\textbf{Question.} I am modelling a multilayer graphene channel with rhombohedral (ABC) stacking, that is, a slab of rhombohedral graphite. I describe each pair of neighbouring layers by a stacking energy per unit area that contains the constant term and the first star of cosines. How do I get the interlayer shear constant $C_{44}$ from the energy difference between AA and AB stacking? How high is the sliding barrier in the same model? And what happens to $C_{44}$ if the layers are rigid and twisted so that they are incommensurate?

\bigskip
\textbf{Answer.} With $\Delta E=E_{AA}-E_{AB}$ per unit area of one interface, $d$ the layer spacing and $a$ the in-plane lattice constant,
\begin{equation}
C_{44}=\frac{8\pi^2 d\,\Delta E}{9a^2},\qquad E_{SP}-E_{AB}=\frac{\Delta E}{9},
\label{result}
\end{equation}
where $SP$ is the saddle point between neighbouring minima. A rigid incommensurate stack has $C_{44}=0$. Below, the result is derived first from the energy of a static shear and then from sound waves and sum rules.

\section*{Conventions}

Let $\mathbf u$ be the in-plane displacement of the upper layer relative to the lower one, with $\mathbf u=0$ at AA. Take lattice vectors $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(\tfrac12,\tfrac{\sqrt3}{2})$. The three reciprocal vectors are
\begin{equation}
\mathbf G_1=\frac{2\pi}{a}\Big(1,-\frac1{\sqrt3}\Big),\quad
\mathbf G_2=\frac{2\pi}{a}\Big(0,\frac2{\sqrt3}\Big),\quad
\mathbf G_3=-\mathbf G_1-\mathbf G_2,
\end{equation}
all with $G^2=16\pi^2/(3a^2)$. The stacking energy per unit area is
\begin{equation}
\gamma(\mathbf u)=\gamma_0+\gamma_1\sum_{j=1}^{3}\cos(\mathbf G_j\cdot\mathbf u),\qquad \gamma_1>0 .
\label{surface}
\end{equation}
AB stacking is $\mathbf u=\boldsymbol\tau=(0,a/\sqrt3)$ and BA stacking is $\mathbf u=2\boldsymbol\tau$. In the rhombohedral stack, layer $n$ sits at $n\boldsymbol\tau$, so every interface is of type AB. Since $3\boldsymbol\tau$ is a lattice vector, the stack repeats after three layers.

The $z$ axis is the stacking axis. The shear strain is the engineering strain $\varepsilon=\partial u_y/\partial z+\partial u_z/\partial y$. With all other strains zero, the elastic energy per unit volume is $\tfrac12C_{44}\varepsilon^2$. The unstrained stack is free of stress.

\section*{Route 1: energy of a static shear}

\textbf{Energies.} At AA the three cosines are all $1$. At AB the phases $\mathbf G_j\cdot\boldsymbol\tau$ are $-2\pi/3$, $4\pi/3$ and $-2\pi/3$, so each cosine is $-\tfrac12$. Hence
\begin{equation}
\Delta E=\gamma_1\Big(3+\frac32\Big)=\frac{9\gamma_1}{2}.
\label{de}
\end{equation}

\textbf{Barrier.} On the straight path from AB to BA put $\theta=2\pi u_y/(\sqrt3a)$. The sum of cosines is then $f=2\cos\theta+\cos2\theta$, with
\begin{equation}
\frac{df}{d\theta}=-2\sin\theta\,(1+2\cos\theta).
\end{equation}
From $\theta=2\pi/3$ to $\pi$ the function rises, and from $\pi$ to $4\pi/3$ it falls. Its maximum on the path is $f(\pi)=-1$.

No other path between these two minima has a lower maximum. The phase $\mathbf G_1\cdot\mathbf u$ is $-2\pi/3$ at AB and $-4\pi/3$ at BA, so every continuous path crosses the line $\mathbf G_1\cdot\mathbf u=-\pi$. On that line, with $\beta=\mathbf G_2\cdot\mathbf u$, the sum is $-1+\cos\beta-\cos\beta=-1$. The barrier is therefore
\begin{equation}
E_{SP}-E_{AB}=\gamma_1\Big(-1+\frac32\Big)=\frac{\gamma_1}{2}=\frac{\Delta E}{9}.
\end{equation}

\textbf{Curvature at AB.} The gradient at $\boldsymbol\tau$ is $-\gamma_1\sum_j\mathbf G_j\sin(\mathbf G_j\cdot\boldsymbol\tau)$. The three sines are equal and the $\mathbf G_j$ add to zero, so the gradient vanishes. The second derivatives are
\begin{equation}
\frac{\partial^2\gamma}{\partial u_k\partial u_l}\bigg|_{\boldsymbol\tau}
=\frac{\gamma_1}{2}\sum_jG_{j,k}G_{j,l}
=\frac{\gamma_1}{2}\,\frac{8\pi^2}{a^2}\,\delta_{kl}
\equiv K\delta_{kl},\qquad K=\frac{4\pi^2\gamma_1}{a^2}.
\end{equation}

\textbf{Elastic constant.} A homogeneous shear $\varepsilon$ along $y$ displaces each layer by $\varepsilon d$ relative to the one below. There is one interface per length $d$, so the energy per unit volume changes by
\begin{equation}
\frac{\gamma(\boldsymbol\tau+\varepsilon d\,\hat{\mathbf y})-\gamma(\boldsymbol\tau)}{d}
=\frac12Kd\,\varepsilon^2+O(\varepsilon^3).
\end{equation}
Comparison with $\tfrac12C_{44}\varepsilon^2$ gives $C_{44}=Kd=4\pi^2d\gamma_1/a^2$. Inserting $\gamma_1=2\Delta E/9$ from \eqref{de} gives \eqref{result}.

The plot below shows the stacking energy on the straight path from AA through AB and SP to BA, with $u_x=0$, together with the parabola of stiffness $K$ that determines $C_{44}$. In these scaled units the curves depend on neither $a$ nor $\Delta E$. The parabola matches the energy close to AB, but at SP it reaches 0.366$\,\Delta E$, far above the true barrier $\Delta E/9$.

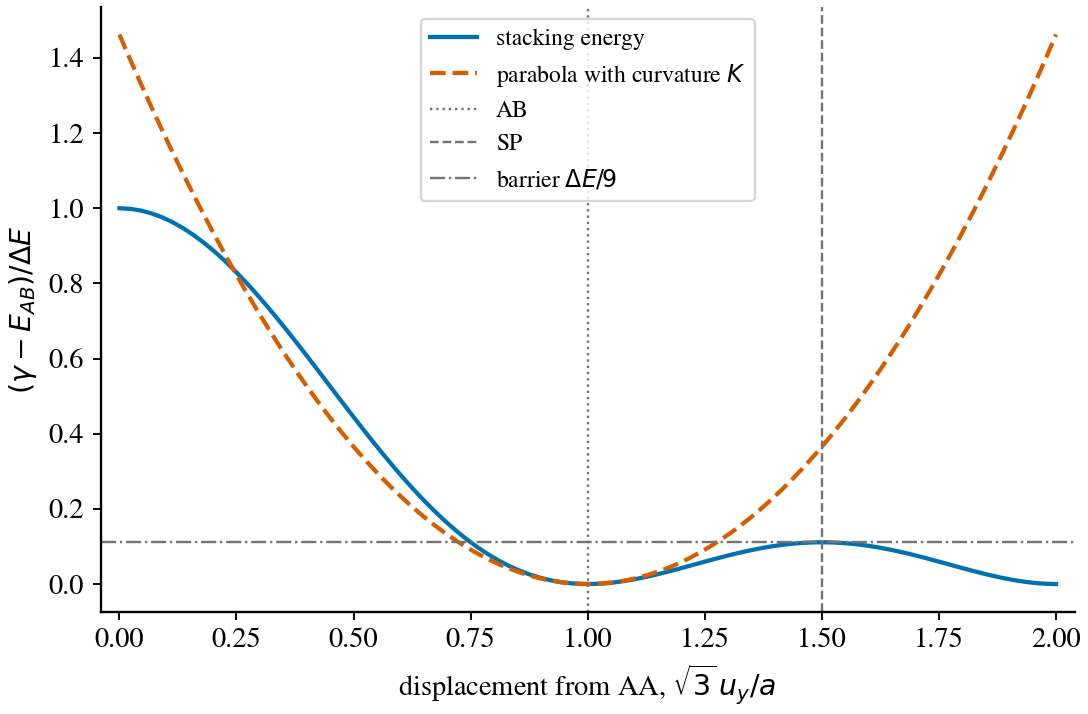

\textbf{Incommensurate stack.} Let neighbouring layers be twisted by an angle described by the rotation $R$, and let the energy density at position $\mathbf r$ be $\gamma$ at the local registry
\begin{equation}
\mathbf u(\mathbf r)=D\mathbf r+\mathbf s,\qquad D=1-R^{-1}.
\label{registry}
\end{equation}
Here $\mathbf s$ is a rigid shift. For a twist $\vartheta$ that is not a multiple of a full turn, $\det D=2-2\cos\vartheta$ is nonzero, so each $D^{T}\mathbf G_j$ is nonzero. Each cosine in \eqref{surface} is then a plane wave in $\mathbf r$, and its average over a large area tends to zero. The energy per unit area is $\gamma_0$ for every $\mathbf s$. Shearing the stack changes $\mathbf s$ at each interface and costs no energy, so $C_{44}=0$.

\section*{Route 2: sound waves and sum rules}

\textbf{Waves along the stack.} Let $\mathbf w_n$ be the small in-plane displacement of layer $n$ and $\sigma$ its mass per unit area. The sum of cosines is unchanged by a third of a turn about $\boldsymbol\tau$, because the phases $\mathbf G_j\cdot\boldsymbol\tau$ agree modulo $2\pi$ and the turn permutes the $\mathbf G_j$. An in-plane vector with this symmetry is zero, so AB is stationary. A symmetric $2\times2$ matrix with this symmetry is a multiple of the identity, so one stiffness $K$ per unit area serves both directions:
\begin{equation}
\sigma\ddot{\mathbf w}_n=K(\mathbf w_{n+1}-2\mathbf w_n+\mathbf w_{n-1}).
\end{equation}
A wave $\mathbf w_n\propto e^{i(qnd-\omega t)}$ has
\begin{equation}
\omega^2=\frac{2K}{\sigma}(1-\cos qd),\qquad
v^2=\lim_{q\to0}\frac{\omega^2}{q^2}=\frac{Kd^2}{\sigma}.
\end{equation}
In a trigonal crystal, transverse sound along the threefold axis obeys $\rho v^2=C_{44}$. With $\rho=\sigma/d$ the mass cancels and $C_{44}=Kd$.

\textbf{Stiffness from the Laplacian.} Every cosine in \eqref{surface} has the same $G^2$, so
\begin{equation}
\nabla^2\gamma=-G^2(\gamma-\gamma_0).
\end{equation}
Because the curvature at AB is isotropic, $K$ is half the Laplacian there:
\begin{equation}
K=\frac{G^2}{2}(\gamma_0-E_{AB}).
\label{lap}
\end{equation}

\textbf{First sum rule.} For each $j$, the cosines at $0$, $\boldsymbol\tau$ and $2\boldsymbol\tau$ are $1$, $-\tfrac12$ and $-\tfrac12$, which add to zero. Therefore
\begin{equation}
E_{AA}+2E_{AB}=3\gamma_0,\qquad \gamma_0-E_{AB}=\frac{\Delta E}{3}.
\end{equation}
Inserted in \eqref{lap}, this gives
\begin{equation}
K=\frac{G^2\Delta E}{6}=\frac{8\pi^2\Delta E}{9a^2},\qquad
C_{44}=Kd=\frac{8\pi^2d\,\Delta E}{9a^2}.
\end{equation}
The amplitude follows too: $E_{AA}-\gamma_0=3\gamma_1$ and $E_{AA}-\gamma_0=2\Delta E/3$ together give $\Delta E=9\gamma_1/2$.

\textbf{Second sum rule.} The midpoint between AB and BA is equivalent to $\mathbf a_1/2$. By threefold symmetry about AA, the points $\mathbf a_2/2$ and $(\mathbf a_1+\mathbf a_2)/2$ have the same energy $E_{SP}$. At $0$ and these three points, each cosine takes the value $1$ twice and $-1$ twice. Hence $E_{AA}+3E_{SP}=4\gamma_0$, and
\begin{equation}
E_{SP}-E_{AB}=\frac{4\gamma_0-E_{AA}}{3}-E_{AB}=\frac{\Delta E}{9}.
\end{equation}

\textbf{Incommensurate stack.} The map \eqref{registry} is linear and invertible, so an average over a large area of the interface equals an average of $\gamma$ over all stackings in one cell. The mean force per unit area on the upper layer is $-\langle\nabla\gamma\rangle$. By the divergence theorem, the integral of the gradient of a periodic function over a cell is zero, since opposite edges cancel. The same argument applied to the first derivatives gives
\begin{equation}
\Big\langle\frac{\partial^2\gamma}{\partial u_k\partial u_l}\Big\rangle=0 .
\end{equation}
The mean curvature over all stackings vanishes, no restoring force acts between the layers, and $v=0$. Again $C_{44}=0$.

\section*{Numbers for a model stack}

Take $a=$ 2.461~\AA{} for graphite (compiled value, Wikipedia) and $c=$ 6.7076~\AA{} for AB graphite (compiled value, Lebedeva 2016). The model borrows the spacing $d=c/2=$ 3.354~\AA{} for the rhombohedral stack. The energy difference is an assumed parameter, $\Delta E=$ 0.1~J/m$^2$, which equals 32.7~meV per interface cell of area $\sqrt3a^2/2$. An energy quoted per cell must be divided by this area before it enters \eqref{result}.

The model then has $\gamma_1=$ 0.0222~J/m$^2$, a barrier of 0.0111~J/m$^2$ and
\begin{equation}
C_{44}=\text{4.86 GPa}.
\end{equation}
With two carbon atoms of mass 12.011~amu per layer cell, transverse sound along the stack travels at 1.46~km/s in this model.

\section*{What each route assumes}

\textbf{Both routes} assume the first-star surface \eqref{surface}, interactions between neighbouring layers only, rigid layers and a stress-free reference state. For the twisted stack, both also assume that the energy density is set by the local registry.

The spacing may respond to the shear without changing $C_{44}$, provided the energy as a function of $\mathbf u$ and spacing keeps the threefold symmetry about $\boldsymbol\tau$. The mixed second derivative is then an in-plane vector unchanged by a third of a turn, so it is zero.

\textbf{Route 1} further assumes a homogeneous static strain, with the same relative displacement at every interface. It needs the explicit second derivatives at AB, but neither masses nor equations of motion.

\textbf{Route 2} further assumes Newtonian motion of the layers, small amplitudes, the long-wavelength limit and the trigonal relation $\rho v^2=C_{44}$. It replaces the explicit second derivatives by symmetry, the common length of the $\mathbf G_j$ and the first sum rule. It recomputes the height of the midpoint between AB and BA, while the proof that this midpoint is the pass comes from Route 1.